# A correlation energy linear in $Z$: the two-state model of four-electron ions

**Student:** I do not believe that the Hartree–Fock error can grow with the nuclear charge. The more the nucleus dominates, the closer the electrons are to independent particles, and independent particles are described by one determinant.

**Lecturer:** Your last step holds for a nondegenerate level. Within a degenerate level the repulsion, however weak, selects a combination of determinants, and that combination need not be a determinant.

Take a fixed point nucleus of charge $Z$, the nonrelativistic Coulomb Hamiltonian and atomic units, so that energies are in hartree. Define the correlation energy as $E_c=E-E_{\rm HF}$, where $E$ is the lowest eigenvalue and $E_{\rm HF}$ is the lowest expectation value over single Slater determinants. Measuring lengths in units of $1/Z$ bohr gives

$$H=Z^2H_0+ZV,\qquad H_0=\sum_i\left(-\frac12\nabla_i^2-\frac1{r_i}\right),\qquad V=\sum_{i<j}\frac1{r_{ij}}.$$

The one-electron levels of $H_0$ are $-1/(2n^2)$. The lowest four-electron level has two electrons in $1s$ and two among the eight spin-orbitals with $n=2$. Its energy is $-5/4$ and its degeneracy is $\binom82=28$. The next level, with one electron raised from $n=2$ to $n=3$, lies $5/72$ higher.

Our model is $H$ restricted to those 28 states. With $\Pi$ the projector on them,

$$H_{\rm mod}=-\frac54Z^2+Z\,\Pi V\Pi .$$

**Student:** Twenty-eight states hardly make a small model.

**Lecturer:** Symmetry reduces it to two. The repulsion conserves orbital angular momentum, spin and parity. Outside the $1s^2$ core, $2s^2$ gives a ${}^1S$ term, $2s2p$ gives the odd terms ${}^3P$ and ${}^1P$, and $2p^2$ gives the even terms ${}^3P$, ${}^1D$ and ${}^1S$. The symmetry ${}^1S$ occurs twice and every other symmetry once, so the mixing takes place in one $2\times2$ block. With real orbitals, and a bar for spin down, its normalised basis is

$$\Phi_s=\left|1s\,\overline{1s}\,2s\,\overline{2s}\right|,\qquad \Phi_p=\frac1{\sqrt3}\sum_{i=x,y,z}\left|1s\,\overline{1s}\,2p_i\,\overline{2p_i}\right|.$$

The equal-weight sum over the three directions makes $\Phi_p$ invariant under rotations.

## The matrix

**Student:** And I suppose its entries are adjustable parameters.

**Lecturer:** They are fixed by the hydrogenic radial functions, which I write multiplied by $r$:

$$P_{1s}=2re^{-r},\qquad P_{2s}=\frac{r(2-r)e^{-r/2}}{\sqrt8},\qquad P_{2p}=\frac{r^2e^{-r/2}}{\sqrt{24}}.$$

The multipole expansion of $1/r_{12}$ leads to the Slater integrals

$$F^k(a,b)=\int_0^\infty\!\!\int_0^\infty P_a(r)^2P_b(t)^2\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dt,$$

$$G^k(a,b)=\int_0^\infty\!\!\int_0^\infty P_a(r)P_b(r)P_a(t)P_b(t)\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dt,$$

where $r_<$ and $r_>$ are the smaller and larger of $r$ and $t$, and the superscript on $F$ and $G$ is the multipole order.

Take the one that will couple our two states. Here $P_{2s}P_{2p}=r^3(2-r)e^{-r}/\sqrt{192}$. Integrate over $t>r$, double the result, and use $\int_r^\infty t(2-t)e^{-t}dt=-r^2e^{-r}$:

$$G^1(2s,2p)=\frac1{96}\int_0^\infty r^6(r-2)e^{-2r}\,dr=\frac{45}{2^9}.$$

The others are likewise integrals of polynomials times exponentials:

| With the core | Value | Within $n=2$ | Value |
|---|---|---|---|
| $F^0(1s,1s)$ | $5/8$ | $F^0(2s,2s)$ | $77/2^9$ |
| $F^0(1s,2s)$ | $17/3^4$ | $F^0(2s,2p)$ | $83/2^9$ |
| $G^0(1s,2s)$ | $16/3^6$ | $F^0(2p,2p)$ | $93/2^9$ |
| $F^0(1s,2p)$ | $59/3^5$ | $F^2(2p,2p)$ | $45/2^9$ |
| $G^1(1s,2p)$ | $112/3^7$ | $G^1(2s,2p)$ | $45/2^9$ |

The angular integrations make an $s$–$p$ exchange integral equal to $G^1/3$. Two electrons in the same real $p$ orbital repel with $F^0+\frac4{25}F^2$. For two different real $p$ orbitals the Coulomb integral is $F^0-\frac2{25}F^2$ and the exchange integral is $\frac3{25}F^2$.

**Student:** But the core screens $2s$ and $2p$ differently. That destroys your degeneracy.

**Lecturer:** That screening is part of $V$, so it enters the matrix. By the Slater–Condon rules, a $2s$ or $2p$ electron interacts with the filled core through

$$u_s=2F^0(1s,2s)-G^0(1s,2s),\qquad u_p=2F^0(1s,2p)-\tfrac13G^1(1s,2p),$$

and the difference is $\delta=u_p-u_s=464/3^8$. The diagonal elements are

$$A=\langle\Phi_s|V|\Phi_s\rangle=F^0(1s,1s)+2u_s+F^0(2s,2s),$$

$$B=\langle\Phi_p|V|\Phi_p\rangle=F^0(1s,1s)+2u_p+F^0(2p,2p)+\tfrac25F^2(2p,2p).$$

The factor $\frac25$ is $\frac4{25}+2\cdot\frac3{25}$: each determinant in $\Phi_p$ has its own repulsion and is coupled to the other two by an exchange integral. Each is also coupled to $\Phi_s$ by the exchange integral $\gamma=\frac13G^1(2s,2p)=15/2^9$. The off-diagonal element is therefore $3\gamma/\sqrt3$, and the two quantities that control the mixing are

$$b=\langle\Phi_s|V|\Phi_p\rangle=\frac{15\sqrt3}{2^9},\qquad \Delta=B-A=2\delta+\frac{17}{2^8}.$$

Numerically, $A$ = 1.57100, $B$ = 1.77885, $b$ = 0.05074 and $\Delta$ = 0.20785.

## The solution

**Student:** So the block is

$$H_{2\times2}=-\frac54Z^2\begin{pmatrix}1&0\\0&1\end{pmatrix}+Z\begin{pmatrix}A&b\\b&B\end{pmatrix}.$$

The two configurations are separated by $Z\Delta$, which grows with $Z$. Surely the mixing dies out.

**Lecturer:** The coupling $Zb$ grows at the same rate, so $Z$ drops out of the eigenvectors. The secular equation $(A-\lambda)(B-\lambda)=b^2$ has the roots

$$\lambda_\pm=A+\frac\Delta2\pm\sqrt{\frac{\Delta^2}4+b^2},$$

which are $\lambda_-$ = 1.55927 and $\lambda_+$ = 1.79058. The lower state is

$$\Psi_-=\cos\theta\,\Phi_s-\sin\theta\,\Phi_p,\qquad \tan2\theta=\frac{2b}{\Delta},\qquad 0<\theta<\frac\pi4 .$$

Its amplitudes are $\cos\theta$ = 0.9743 and $\sin\theta$ = 0.2252. The $2p^2$ configuration has a weight of 5.07 percent at every $Z$.

The state $\Psi_-$ has the energy $-\frac54Z^2+\lambda_-Z$, and the determinant $\Phi_s$ has $-\frac54Z^2+AZ$. Subtracting,

$$\boxed{E_c^{\rm mod}=-\kappa Z,\qquad \kappa=A-\lambda_-=\sqrt{\frac{\Delta^2}4+b^2}-\frac\Delta2}$$

with $\kappa$ = 0.01173 hartree.

## Could another determinant do better?

**Student:** You have assumed two things. One of the other 26 states might lie below $\Psi_-$. And $\Phi_s$ might be a poor determinant: I could mix $2p$ into $2s$, differently for the two spins, and perhaps recover your $\kappa$.

**Lecturer:** Take the other states first. A triplet has the Coulomb integral minus the exchange integral. Measured from $A$, the $2s2p$ and $2p^2$ triplets therefore have the repulsion energies

$$\epsilon_1=\delta+F^0(2s,2p)-\gamma-F^0(2s,2s)=\delta-\frac9{2^9},$$

$$\epsilon_2=2\delta+F^0(2p,2p)-\tfrac15F^2(2p,2p)-F^0(2s,2s)=2\delta+\frac7{2^9}.$$

These are 0.05314 and 0.15511, both positive. The ${}^1P$ term lies $2\gamma$ above the first, and the ${}^1D$ term lies $\frac6{25}F^2(2p,2p)$ above the second. So $\Psi_-$ is the ground state of the model. Since also $\Delta>\epsilon_2$, any normalised $2p^2$ state has an expectation value of $V$ of at least $A+\epsilon_2$.

Now take any determinant in the model space. Diagonalise the projector on $2s$ within the space of its two occupied $n=2$ spin-orbitals. They then take the form

$$c_j\sigma_j+s_j\pi_j,\qquad c_j^2+s_j^2=1,\qquad c_j,s_j\ge0,\qquad j=1,2,$$

where the $\sigma_j$ are orthonormal $2s$ spin-orbitals and the $\pi_j$ are orthonormal $2p$ spin-orbitals. Expanding the determinant gives three parts:

- $\Phi_s$, with an amplitude of modulus $c_1c_2$;
- a $2s2p$ part, with weight $w=c_1^2s_2^2+s_1^2c_2^2\ge2c_1c_2s_1s_2$;
- one $2p^2$ determinant, with amplitude $s_1s_2$.

Parity decouples the second part from the others. The third couples to $\Phi_s$ through its overlap with $\Phi_p$. Because $\Phi_p$ consists of three disjoint pairs with equal amplitudes, the Cauchy–Schwarz inequality limits the modulus of that overlap to $1/\sqrt3$, and hence that of the coupling to $b/\sqrt3=\gamma$. Therefore

$$\langle V\rangle-A\ \ge\ w\epsilon_1+s_1^2s_2^2\epsilon_2-2c_1c_2s_1s_2\gamma\ \ge\ w(\epsilon_1-\gamma)+s_1^2s_2^2\epsilon_2 .$$

The margin $\epsilon_1-\gamma=\delta-3/64$ equals 0.02385, which is positive. No determinant in the model lies below $\Phi_s$, even with broken spin or spatial symmetry.

**Student:** So a determinant cannot mix $2s^2$ with $2p^2$ without bringing in $2s2p$, and that costs more than the mixing gains.

**Lecturer:** Yes. The state $\Psi_-$ has the $2p^2$ amplitude with no $2s2p$ part at all.

What does the same admixture of $2p$ do to the repulsion in a determinant and in a superposition? The plot shows, against $s$, our lower bound on $\langle V\rangle-A$ for determinants with $s_1=s_2=s$ and the exact value for $\sqrt{1-s^2}\,\Phi_s-s\,\Phi_p$, which has the same mean $2p$ occupation; neither depends on $Z$. The bound only rises from zero, whereas the superposition first falls and reaches its minimum $-\kappa$ = -0.01173 hartree at $s=\sin\theta$ = 0.2252.

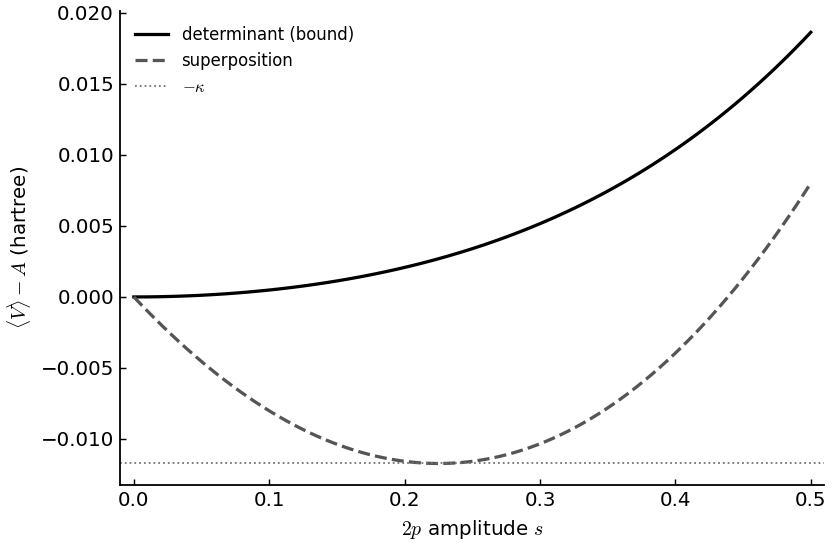

## The general statement

**Student:** You have still discarded infinitely many orbitals and forbidden the remaining ones to relax. Why should the slope survive?

**Lecturer:** Because the discarded states are separated by a gap of order $Z^2$. Consider any number of electrons for which the lowest level $e_0$ of $H_0$ is isolated and finitely degenerate, and let $\Pi$ project on it. The Coulomb repulsion is relatively bounded with respect to $H_0$, so Kato–Rellich degenerate perturbation theory in $1/Z$ applies for sufficiently large $Z$:

$$E=e_0Z^2+\lambda_{\min}Z+O(1).$$

Here $\lambda_{\min}$ is the lowest eigenvalue of $\Pi V\Pi$. An outside state enters at second order, with a squared coupling of order $Z^2$ over a gap of order $Z^2$, and so contributes at order $Z^0$. Inside our block the same squared coupling stands over a gap of order $Z$, which is the origin of the linear term.

Orbital relaxation is counted in the same way. Distorting a determinant out of the level by an amount $\eta$ costs an energy of order $Z^2\eta^2$ and changes the repulsion by order $Z\eta$. The optimum has $\eta$ of order $1/Z$ and a gain of order $Z^0$. With $A_{\min}$ the lowest value of $\langle V\rangle$ over determinants within the level,

$$E_{\rm HF}=e_0Z^2+A_{\min}Z+O(1),\qquad E_c=(\lambda_{\min}-A_{\min})Z+O(1).$$

By the variational principle the slope is negative or zero. It is zero if and only if the lowest eigenspace of $\Pi V\Pi$ contains a determinant.

For a two-electron ion the level is the single determinant $1s^2$. Both coefficients equal $5/8$, and $E_c$ stays bounded as $Z\to\infty$, as you expected at the start. For four electrons we have shown that $\lambda_{\min}=\lambda_-$ and $A_{\min}=A$, so

$$\lim_{Z\to\infty}\frac{E_c}{Z}=-\kappa .$$

The two-state model has the same slope as the full problem, with the $O(1)$ remainder equal to zero.

**Student:** Then degeneracy by itself is not sufficient.

**Lecturer:** Correct. If $b$ were zero, the formula would give $\kappa=0$, because $\Delta>0$ would make $\Phi_s$ the lowest eigenvector. The linear term needs the degeneracy in $H_0$ together with the coupling through $V$.

## Numbers for Si¹⁰⁺

**Student:** How large is the effect for a definite ion?

**Lecturer:** Four-electron silicon has $Z$ = 14. In the model its two configurations are separated by $Z\Delta$ = 79.2 eV and coupled by $Zb$ = 19.3 eV. The mixing lowers the energy by $\kappa Z$ = 4.47 eV. Here it is beside half and twice that charge, with energies in hartree:

| Model quantity | $Z$ = 7 | $Z$ = 14 (Si¹⁰⁺) | $Z$ = 28 |
|---|---|---|---|
| Determinant, $-\frac54Z^2+AZ$ | -50.2530 | -223.0060 | -936.0120 |
| Ground state, $-\frac54Z^2+\lambda_-Z$ | -50.3351 | -223.1702 | -936.3403 |
| Correlation energy, $-\kappa Z$ | -0.0821 | -0.1642 | -0.3284 |
| Its share of the ground-state energy, in percent | 0.163 | 0.0736 | 0.0351 |
| Weight of $2p^2$, in percent | 5.07 | 5.07 | 5.07 |

These numbers belong to the nonrelativistic model with hydrogenic orbitals. For the full nonrelativistic Si¹⁰⁺ problem, -0.1642 hartree is the term of $E_c$ linear in $Z$; the model does not determine the $O(1)$ remainder.

**Student:** The share of the total energy falls along that row. In that sense I was right that Hartree–Fock improves.

**Lecturer:** In that sense, yes: the share behaves as $4\kappa/(5Z)$ at large $Z$. But the absolute error of the model doubles whenever $Z$ doubles, and the wavefunction does not approach a determinant. As $Z\to\infty$ the ground state of the full Hamiltonian tends to $\Psi_-$ in the scaled coordinates, so the weight of the Hartree–Fock determinant in it tends to $\cos^2\theta$, or 94.9 percent.